## Office hours: three amplitudes from two sheath drops

**Lecturer:** A capacitive SiH₄/H₂ deposition reactor is driven through a blocking capacitor by

$$\phi(t)=V_1\cos x+V_2\cos 2x+V_3\cos 3x,\qquad x=\omega t,$$

with positive amplitudes and total amplitude $M=V_1+V_2+V_3$. The data are made up for this exercise and the drops are rounded to a tenth of a volt:

| Quantity | Value (V) | Standard uncertainty (V) |
|---|---|---|
| Total amplitude $M$ | 150 | 1 |
| Mean drop $P$, plasma to powered electrode | 61.3 | 0.3 |
| Mean drop $G$, plasma to grounded electrode | 21.2 | 0.3 |

The three errors are independent. A timing mark, taken as exact, puts the lowest drive voltage half a fundamental period after the highest. Find $V_1$, $V_2$ and $V_3$ at the electrode.

**Student:** I can't start. You haven't told me the plasma density, the pressure or the gas mixture.

**Lecturer:** See whether they survive the algebra. The premises are these. Both sheaths have a voltage quadratic in their charge, with the same coefficient $K$. Their charges add up to a constant $Q$. Each sheath empties completely at least once per period. The voltage across the plasma bulk is set to zero. With charge $q$ in the powered sheath, the two drops are

$$v_p=Kq^2,\qquad v_g=K(Q-q)^2.$$

Ground is at zero potential, so the plasma sits at $v_g$ and the powered electrode at $U=v_g-v_p$. This electrode potential is also $\phi+\eta$, where $\eta$ is the dc self-bias.

**Student:** Subtracting gives $U=KQ^2-2KQq$. The squares of $q$ cancel.

**Lecturer:** So $U$ runs linearly from $KQ^2$ at $q=0$ to $-KQ^2$ at $q=Q$. Matching these ends to the extremes of $\phi+\eta$ gives

$$KQ^2=D=\frac{\phi_{\max}-\phi_{\min}}{2},\qquad \eta=-\frac{\phi_{\max}+\phi_{\min}}{2}.$$

Eliminate $q$:

$$v_p=\frac{(D-U)^2}{4D},\qquad v_g=\frac{(D+U)^2}{4D}.$$

Now $K$ and $Q$ appear only through $D$, and the waveform fixes $D$. Within these premises, no density, pressure or gas property is needed.

**Student:** Then I average over a period. Since $\langle\phi\rangle=0$, the cross terms vanish:

$$P=\frac{(D-\eta)^2+\langle\phi^2\rangle}{4D},\qquad G=\frac{(D+\eta)^2+\langle\phi^2\rangle}{4D}.$$

**Lecturer:** Take the difference and the sum:

$$P-G=-\eta,\qquad P+G=\frac{D^2+\eta^2+\langle\phi^2\rangle}{2D}.$$

### From drops to amplitudes

**Student:** I still need the extremes of a three-harmonic waveform, and they depend on the amplitudes I'm looking for. That's circular.

**Lecturer:** The timing mark breaks the circle. All cosines equal 1 at $x=0$, so $\phi_{\max}=M$. The mark places the minimum at $x=\pi$, where $\phi_{\min}=-V_1+V_2-V_3$. Put these into $D$ and $\eta$.

**Student:** I get $D=V_1+V_3$ and $\eta=-V_2$. So the second-harmonic amplitude is just the difference of the two readings?

**Lecturer:** Under the timing premise, yes. Write $b=V_2$, $S=V_1+V_3$ and $u=V_1-V_3$. Then

$$b=P-G,\qquad S=M-P+G.$$

The remaining unknown is $u$. The harmonics are orthogonal over a period, so

$$\langle\phi^2\rangle=\frac{V_1^2+V_2^2+V_3^2}{2}=\frac{S^2+u^2+2b^2}{4}.$$

Insert this, with $D=S$ and $\eta=-b$, into the sum of the drops. With $\Sigma=P+G$,

$$\Sigma=\frac{5S^2+6b^2+u^2}{8S},\qquad u^2=8S\Sigma-5S^2-6b^2.$$

**Student:** Numbers, then. $b$ is 40.1 V, $S$ is 109.9 V and $\Sigma$ is 82.5 V. That makes $|u|$ equal to 50.0 V. But a square root has two signs. Why should the fundamental be the larger one?

**Lecturer:** Try the negative sign. It exchanges the first and third amplitudes, giving $V_1=$ 30.0 V and $V_3=$ 79.9 V. Evaluate that waveform at $x=\pi/3$, where the three cosines are $1/2$, $-1/2$ and $-1$.

**Student:** It comes to -85.0 V. At $x=\pi$ it is -69.8 V. So the minimum isn't at $\pi$.

**Lecturer:** The negative sign contradicts the timing mark and drops out. The positive sign gives

$$V_1=\frac{S+u}{2},\qquad V_2=b,\qquad V_3=\frac{S-u}{2},$$

which are 79.9 V, 40.1 V and 30.0 V.

**Student:** You rejected one candidate for having a deeper point elsewhere. You haven't shown that the other one has none.

**Lecturer:** Then let's show it. With $c=\cos x$,

$$\phi(x)-\phi(\pi)=(1+c)\left[4V_3c^2+(2V_2-4V_3)c+V_1+V_3-2V_2\right].$$

The discriminant of the bracket is $4\left[V_2^2-4V_3(V_1-V_2)\right]$. If

$$V_2^2<4V_3(V_1-V_2),$$

the bracket has no real zero. Since $V_3>0$, it is then positive, and the minimum lies at $c=-1$ alone.

**Student:** The left side is 1610 V² and the right side is 4770 V². The candidate passes.

### Is the timing mark needed?

**Student:** I have three numbers for three amplitudes. I could drop the timing mark and let a computer fit the drops.

**Lecturer:** The fit could return a different waveform. Compare two round splits of the same total amplitude:

| Split | $V_1$ (V) | $V_2$ (V) | $V_3$ (V) |
|---|---|---|---|
| A | 80 | 40 | 30 |
| B | 60 | 70 | 20 |

Split A satisfies the inequality, so its minimum is at $x=\pi$, with depth $V_1+V_3-V_2=$ 70 V. In split B, $V_1=3V_3$, so the term linear in $c$ cancels:

$$\phi_B=2c^2(V_2+2V_3c)-V_2.$$

**Student:** In B, $V_2$ exceeds $2V_3$, so the first term can't be negative. The minimum is $-V_2$, at $c=0$. Its depth is 70 V, the same as in A.

**Lecturer:** The sums of squared amplitudes are also equal. Both splits therefore share $D$, $\eta$ and $\langle\phi^2\rangle$, and both give mean drops of 61.25 V and 21.25 V. The drops and the total amplitude can't distinguish them. The timing can: B reaches its minimum a quarter period after the maximum, and again at three quarters.

Both curves peak at the same voltage and fall to the same lowest value, −70 V, but A gets there once per period and B twice. They show the drive voltage $\phi$ of the two splits over one fundamental period, with the amplitudes fixed at the values in the table of splits.

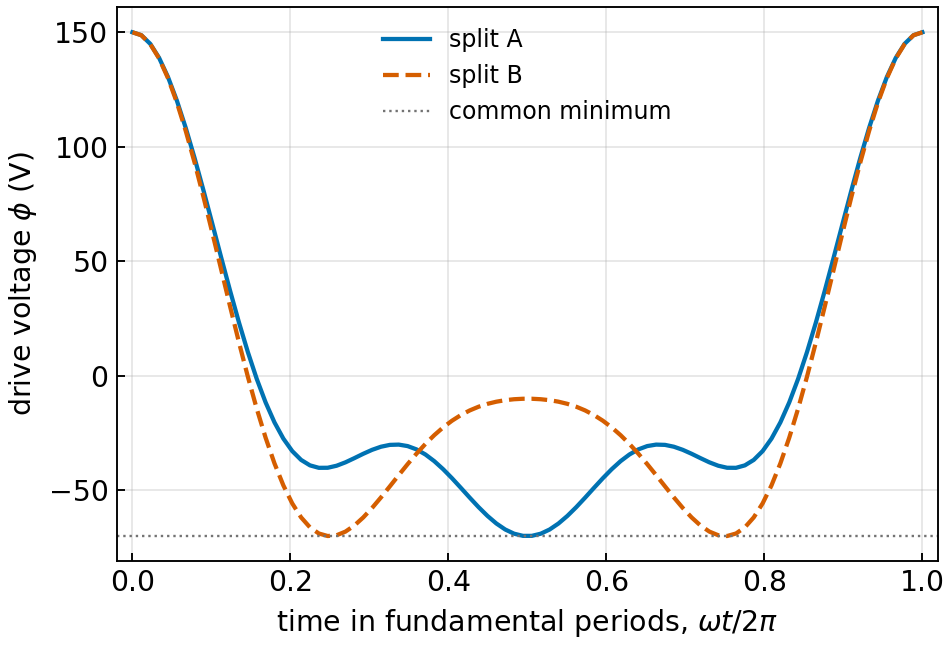

### How the errors carry through

**Student:** My readings are good to 0.3 V. I'll quote the amplitudes to 0.3 V as well.

**Lecturer:** Differentiate first. From the definitions,

$$db=dP-dG,\qquad dS=dM-dP+dG,\qquad d\Sigma=dP+dG.$$

Differentiating $u^2$ and dividing by $2u$ gives

$$du=\alpha\,dS+\beta\,d\Sigma-\gamma\,db,$$

$$\alpha=\frac{4\Sigma-5S}{u},\qquad \beta=\frac{4S}{u},\qquad \gamma=\frac{6b}{u}.$$

Collect the three independent errors:

$$du=\alpha\,dM+(\beta-\alpha-\gamma)\,dP+(\beta+\alpha+\gamma)\,dG.$$

Then $dV_1=(dS+du)/2$ and $dV_3=(dS-du)/2$. The coefficients are:

| | per $dM$ | per $dP$ | per $dG$ |
|---|---|---|---|
| $dV_1$ | -1.70 | 3.69 | 5.11 |
| $dV_2$ | 0 | 1 | −1 |
| $dV_3$ | 2.70 | -4.69 | -4.11 |

**Student:** One volt of error in $G$ moves $V_1$ by several volts. Where does that come from?

**Lecturer:** From $u^2$ being a small difference of large terms. Subtracting $5S^2+6b^2=$ 7.00 × 10⁴ V² from $8S\Sigma=$ 7.25 × 10⁴ V² leaves $u^2=$ 2500 V². The derivative of $u^2$ with respect to $G$ is $8\Sigma-2S+12b$, or 921 V² per volt. The error in $u$ then follows from $du=d(u^2)/(2u)$. For a given error in $u^2$, the error in $u$ grows as $V_1$ and $V_3$ approach each other. $V_2$ needs no square root.

For independent errors, the variances add:

$$\sigma_i^2=\left(\frac{\partial V_i}{\partial M}\right)^2\sigma_M^2+\left(\frac{\partial V_i}{\partial P}\right)^2\sigma_P^2+\left(\frac{\partial V_i}{\partial G}\right)^2\sigma_G^2.$$

To first order, the result is:

| Amplitude | Inferred value (V) | Standard uncertainty (V) |
|---|---|---|
| $V_1$ | 79.9 | 2.5 |
| $V_2$ | 40.1 | 0.4 |
| $V_3$ | 30.0 | 3.3 |

**Student:** First order, with a square root in the formula? I don't trust it.

**Lecturer:** Raise $G$ by one standard uncertainty and solve again. The full formula moves $V_1$ by 1.50 V. The linear one predicts 1.53 V.

**Student:** Fine. To improve $V_3$, then, I should buy a better probe for the sheath drops.

**Lecturer:** Compare the contributions to $\sigma_3$. The total amplitude contributes 2.7 V, the powered drop 1.4 V and the grounded drop 1.2 V. The largest comes from $M$, so calibrate the total amplitude first.

**Student:** One more. For the uncertainty of $V_1+V_3$, I combine their two uncertainties in quadrature and get 4.2 V.

**Lecturer:** That treats their errors as independent, but both contain $du$, with opposite signs. In the sum it cancels and leaves $dS=dM-dP+dG$. The correct value is

$$\sigma_S=\sqrt{\sigma_M^2+\sigma_P^2+\sigma_G^2},$$

or 1.1 V. Since $D=S$, this is also the uncertainty of $D$. The self-bias is $\eta=$ -40.1 V, with the uncertainty of $V_2$.

**Student:** And because the inferred amplitudes reproduce both drops, the identical-sheath model is confirmed.

**Lecturer:** It isn't. Three numbers were used to find three amplitudes, so none is left over to test the model. A negative $u^2$, or a minimum away from $x=\pi$, by more than the reading errors allow, would have contradicted the premises. Passing those two checks shows that the data are compatible with them. The amplitudes and their uncertainties hold under identical quadratic sheaths, constant total charge, complete sheath collapse, zero bulk voltage and the stated timing.